# Switching formulas in a band-tail solver

**Need:** electron density $n_t$ in an exponential conduction tail at 300 K, within 10%, for Fermi energies $\mu$ 0.2–0.9 eV below the mobility edge $E_c$. The model tail has energy $E_{0c}=30$ meV and edge density of states $G_c$. With $a=k_BT/E_{0c}$, the inexpensive candidate is

$$n_t\simeq G_cE_{0c}\frac{\pi a}{\sin\pi a}\,e^{-(E_c-\mu)/E_{0c}}.$$

The alternative is the full Fermi–Dirac integral. Find where the dark grey curve meets the dotted line.

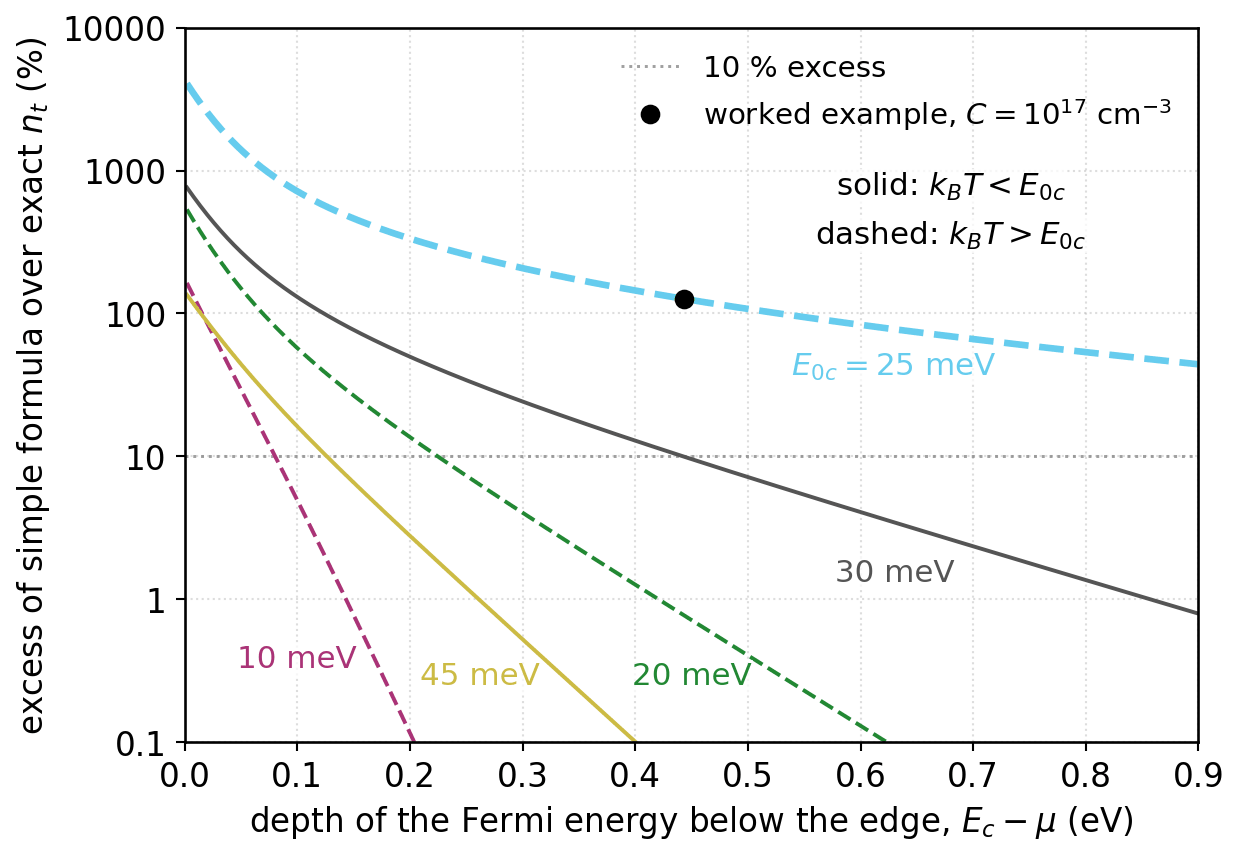

## Choice and margin

Set the switch at 0.50 eV: integrate at shallower depths, use the formula from there to 0.9 eV. At the switch the excess is about 7%, leaving 3 percentage points in hand; the energy margin is the distance back to the crossing.

## If the tail energy changes

For $E_{0c}>k_BT/2$, the two leading terms of $n_t$ far below the edge decay with depth over $k_BT$ and $E_{0c}$. The simple formula keeps only the slower one, so its relative error decays over

$$\Delta=\left|\frac{1}{k_BT}-\frac{1}{E_{0c}}\right|^{-1}.$$

With $k_BT=25.85$ meV, $\Delta$ is about 0.19 eV for the 30 meV tail but 0.76 eV for 25 meV. Follow the light blue curve to the right-hand edge: even the formula for $k_BT>E_{0c}$ never qualifies there. A refit to 25 meV therefore calls for the integral over the whole range.